Dear colleague,

The inverse-time law for the discovery of new variable-retention-time (VRT) cells assumes that the array is watched continuously. If your tester looks at intervals, a cell can turn bad and recover between two looks without being recorded. I derive here what that does to the law. To first order the logarithmic count is delayed by a fixed time δ, and the discovery rate at time t is raised by the fraction δ/t.

Let me first set down the premises. A VRT cell has two states. In the good state its retention time is longer than the refresh interval under test, and in the bad state it is shorter. There are M such cells, all good at t = 0, and they switch independently. A good cell turns bad with a constant probability per unit time 1/τ, so its first-switch time is exponentially distributed with mean τ. The time constants τ are drawn independently from a log-uniform distribution, with density 1/(Lτ) between t₁ and t₂, where L = ln(t₂/t₁). I write A = M/L for the number of cells per factor e in τ. All counts are expectation values unless I speak of their scatter, and integrals over τ run from t₁ to t₂.

A cell has not yet switched at time t with probability exp(−t/τ). If every switch is recorded when it happens, the number of cells discovered by then is

N(t) = A ∫ [1 − exp(−t/τ)] dτ/τ.   (1)

Differentiating under the integral and taking 1/τ as the variable gives the discovery rate

r(t) = A ∫ exp(−t/τ) dτ/τ² = M [exp(−t/t₂) − exp(−t/t₁)] / [t ln(t₂/t₁)].   (2)

With the exponential integral E₁(x), the integral of exp(−u)/u from x to infinity, the count itself is

N(t) = M + A [E₁(t/t₁) − E₁(t/t₂)].   (3)

For large x, E₁(x) falls exponentially, and for small x it approaches −ln x − γ, where γ is Euler's constant. In the range t₁ ≪ t ≪ t₂, which I shall call the window, we therefore have

r(t) ≈ A/t,   N(t) ≈ A [ln(t/t₁) + γ].   (4)

Continuous watching entered at one place, in (1), where I equated "not yet recorded" with "not yet switched". That step makes the duration of the bad state irrelevant, since the briefest visit counts as a discovery. It is the reason why no recovery time appears in (2).

Now drop the assumption. Let tests take place at times Δ, 2Δ, 3Δ and so on. Each test reads the state of every cell at one instant, without error and without altering it, and a cell is discovered at the first test that finds it bad. We now need a premise about recovery. Let a bad cell turn good with constant probability per unit time 1/τ′, and let the long-run fraction of time spent in the bad state,

f = τ′/(τ + τ′),

be the same for all cells. Slow cells are then slow in both directions. The value f = 1 describes cells that never recover.

Let P(s) be the probability that a cell is bad a time s after it was seen good. It gains from good cells switching and loses by recovery:

dP/ds = (1 − P)/τ − P/τ′ = 1/τ − P/(fτ),   P(0) = 0.

The solution at s = Δ is the probability that a cell which passed one test fails the next,

p = f [1 − exp(−Δ/(fτ))].   (5)

This includes any number of unseen round trips in between. Because the switching rates are constant, a cell seen good starts afresh, whatever it did earlier. It passes n tests in succession with probability (1 − p)ⁿ, and the sampled count at t = nΔ is

Nₛ(t) = A ∫ [1 − (1 − p)ⁿ] dτ/τ.   (6)

Two limits of (5) show which cells are affected. For a fast cell, with τ ≪ Δ/f, p tends to f. Each test is an independent draw, and the cell stays hidden with probability (1 − f)ⁿ however small its τ is. For a slow cell, with τ ≫ Δ/f, expansion in Δ/τ gives

−ln(1 − p) = (Δ/τ)(1 − δ/τ + …),   δ = Δ(1 − f)/(2f).   (7)

To this order (1 − p)ⁿ equals exp[−t/(τ + δ)], so the cell behaves as if its time constant were longer by δ. The fractional loss of rate, δ/τ, is the same as Δ/(2τ′). This is the probability of missing a bad spell: the spell begins on average Δ/2 before the next test, and it ends at the rate 1/τ′.

Since the population contains both kinds of cell, I cannot put the expansion (7) under the whole integral without justification. The binomial theorem supplies a route that covers them together. Write 1 − p as (1 − f) + f exp(−Δ/(fτ)) and raise it to the power n:

(1 − p)ⁿ = Σₖ wₖ exp(−Tₖ/τ),

wₖ = C(n, k) fᵏ (1 − f)ⁿ⁻ᵏ,   Tₖ = kΔ/f.

Here k runs from 0 to n and C(n, k) is the binomial coefficient. The weights wₖ add up to one and do not depend on τ. Inserting the sum in (6) and comparing each term with (1), I obtain

Nₛ(t) = Σₖ wₖ N(Tₖ).   (8)

The sampled count is thus the continuous count averaged over a fictitious observation time T with a binomial distribution. The index k has mean m = nf and variance m(1 − f). Hence T has mean nΔ = t and variance

σ² = tΔ(1 − f)/f = 2δt.

Define the deficit D(t) = N(t) − Nₛ(t), the number of cells that have switched but have not been caught. By the integral in (2), r falls with time, so N is concave, and Jensen's inequality applied to (8) confirms that D cannot be negative. The deficit vanishes for f = 1, where all the weight sits at k = n. It also vanishes as Δ goes to zero at fixed t and f, because σ² does.

For the first correction take m ≫ 1. The relative width of the distribution of T is σ/t = √[(1 − f)/m], and by the Chernoff bound the total weight of values that differ from t by more than t/2 falls exponentially with m. We may therefore expand N(T) about t to obtain an asymptotic series in 1/m. Extending the τ integral to run from zero to infinity shows that the j-th derivative of N is at most A(j − 1)!/tʲ in magnitude, a bound that is approached in the window. The successive terms are thus controlled by the central moments of T/t. The linear term averages to zero, and the quadratic term gives Nₛ − N ≈ σ²N″/2 = δt r′(t). Differentiating (2), I find the first-order deficit

D₁ = A (δ/t) [(1 + t/t₂) exp(−t/t₂) − (1 + t/t₁) exp(−t/t₁)].   (9)

In the window the bracket tends to one, so that

Nₛ(t) ≈ N(t) − Aδ/t,   (10)

with N(t) given by (3). This is the correction I wanted. Since N(t − δ) ≈ N(t) − δ r(t), and r(t) ≈ A/t in the window, the curve is, to first order, the continuous one delayed by δ. The delay is proportional to the test interval and to the ratio (1 − f)/f of good time to bad time. The coefficient A of the logarithm is unchanged.

The correction to the rate has the opposite sign to that of the count. For the rate, take t to be the midpoint (n − ½)Δ of the interval between tests n − 1 and n. To order 1/n², the deficit shrinks by AδΔ/t² over that interval, while continuous watching would find r(t)Δ cells, with r(t) given by (2). The yield of test n divided by Δ is therefore

rₛ(t) ≈ r(t) + Aδ/t².   (11)

In the window this exceeds r(t) by the fraction δ/t. You have found fewer cells in total, but you are finding them faster, because the tests are working off the backlog of cells missed earlier.

Two further terms tell us when D₁ is a good estimate of the deficit. The first is the next order of the series. The third central moment of k is m(1 − f)(1 − 2f), and the fourth is 3m²(1 − f)² plus a term linear in m. In the window the third and fourth derivatives of N are A(2/t³) and −A(6/t⁴). These two orders contribute −A(1 − f)(1 − 2f)/(3m²) and +A[3(1 − f)²/(4m²)] to the deficit, and higher moments begin at 1/m³. Their sum is

D₂ = A (1 − f)(5 − f)/(12m²).   (12)

In the window D₁ = A(1 − f)/(2m), so the ratio D₂/D₁ is (5 − f)/(6m).

The second term is invisible to the series. By (8), the deficit is the sum of wₖ[N(t) − N(Tₖ)]. Since N(0) = 0, its k = 0 term is

D₀ = (1 − f)ⁿ N(t).   (13)

It carries the same factor (1 − f)ⁿ as the probability that a fast cell has been in its good state at every test. It falls exponentially with n, but it multiplies the whole count N, whereas D₁ is a small multiple of A. To use (10) you need D₀ ≪ D₁ as well as m ≫ 1. For the rate (11), what counts is the drop of each term from test n − 1 to test n. Since N increases, D₀ drops by at most fD₀/(1 − f), while in the window D₁ drops by about D₁/n. The first drop is small beside the second under the stronger condition mD₀ ≪ (1 − f)D₁.

For the sizes, take M = 1000 cells with time constants from t₁ = 1 s to t₂ = one year, counted as 365.25 days. Then L = 17.27 and A = 57.9, which in the window means 133 new cells per decade of time. I assume a test interval Δ = 3600 s and a bad fraction f = 0.1. These two are assumed parameters of a model, and the numbers that follow belong to that model. They give a delay δ = 4.5 hours.

In the table, N comes from (3), the full deficit D from numerical integration of (6), and D₁, D₂ and D₀ from (9), (12) and (13). The last five columns are numbers of cells.

t (days) | n | N | D | D₁ | D₂ | D₀
1 | 24 | 691.6 | 58.2 | 10.9 | 3.69 | 55.2
3 | 72 | 754.9 | 4.47 | 3.62 | 0.411 | 0.383
7 | 168 | 803.3 | 1.64 | 1.55 | 0.0754 | 1.7 × 10⁻⁵
30 | 720 | 884.0 | 0.365 | 0.361 | 0.00411 | 1.0 × 10⁻³⁰

After one day m is 2.4, and the full deficit is more than five times the first-order value. The term D₀ exceeds D₁ there, so (10) does not apply. With the window forms of N and D₁, the two terms are equal when

(1 − f)ⁿ [ln(nΔ/t₁) + γ] = δ/(nΔ).

The root above n = 1 is n = 46.1, or 1.9 days, and beyond it D₁ is the larger of the two.

The number of tests n runs through this crossover in the figure, which shows the full deficit D together with D₁, D₁ + D₂ and D₀ for the same population, at Δ = 3600 s and f = 0.1. After few tests D follows D₀ and lies far above the first-order estimate. Beyond the marked root D₀ drops away exponentially and D approaches D₁, which falls only as 1/n, while D₂ accounts for most of the remaining gap at the right-hand end.

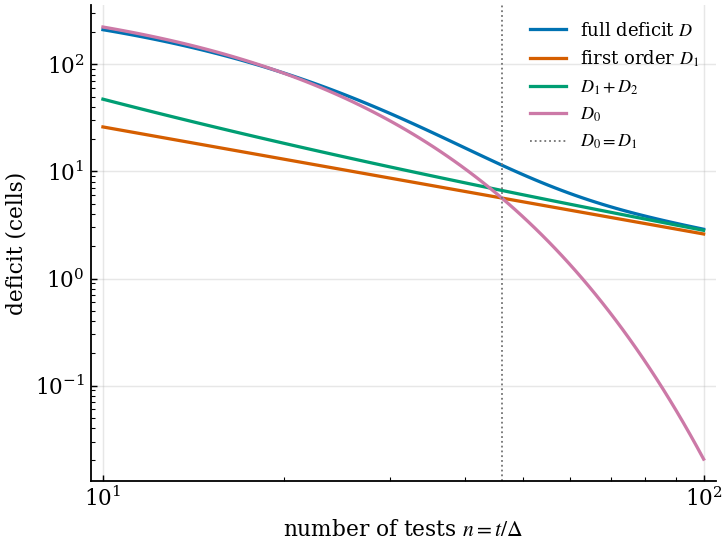

After one week the first-order term falls short of the full deficit by 5.2%, and adding D₂ reduces the shortfall to 0.57%. The deficit is then 0.20% of the count, while the first-order excess of the rate, δ/t, is 2.7%. After 30 days the first-order term alone is short by 1.2%.

To see whether you could detect this, compare it with the counting scatter. The cells are independent and draw their time constants independently, so the number discovered in a given span of time is binomial. If its mean is W, its standard deviation is √[W(1 − W/M)].

From the end of day 1 to the end of day 7, continuous watching gives W = 112 new cells with a standard deviation of 10. Sampling adds the drop in the deficit over that span, 56.5 cells, which is more than five standard deviations. If you inferred M from that span with (3), at known t₁ and t₂, you would on average overestimate it by 51%.

From the end of day 7 to the end of day 30, the continuous prediction is 80.7 cells with a standard deviation of 8.6. Sampling adds 1.27 cells, or 1.6%, which is less than a fifth of a standard deviation. In this model the uncorrected law thus describes the later span to within the scatter, while the earlier span calls for (6) or (8).

Equation (11) also tells you how often to test. To keep the first-order excess of the rate below a fraction ε from time t onward within the window, choose

Δ ≤ 2εft/(1 − f).

For ε = 1% from one week onward, with the assumed f, this is an interval of at most 22 minutes. The rule rests on the premises of (11): two states with constant switching rates, a common bad fraction f, instantaneous and error-free tests, t₁ ≪ t ≪ t₂, m = ft/Δ ≫ 1 and mD₀ ≪ (1 − f)D₁.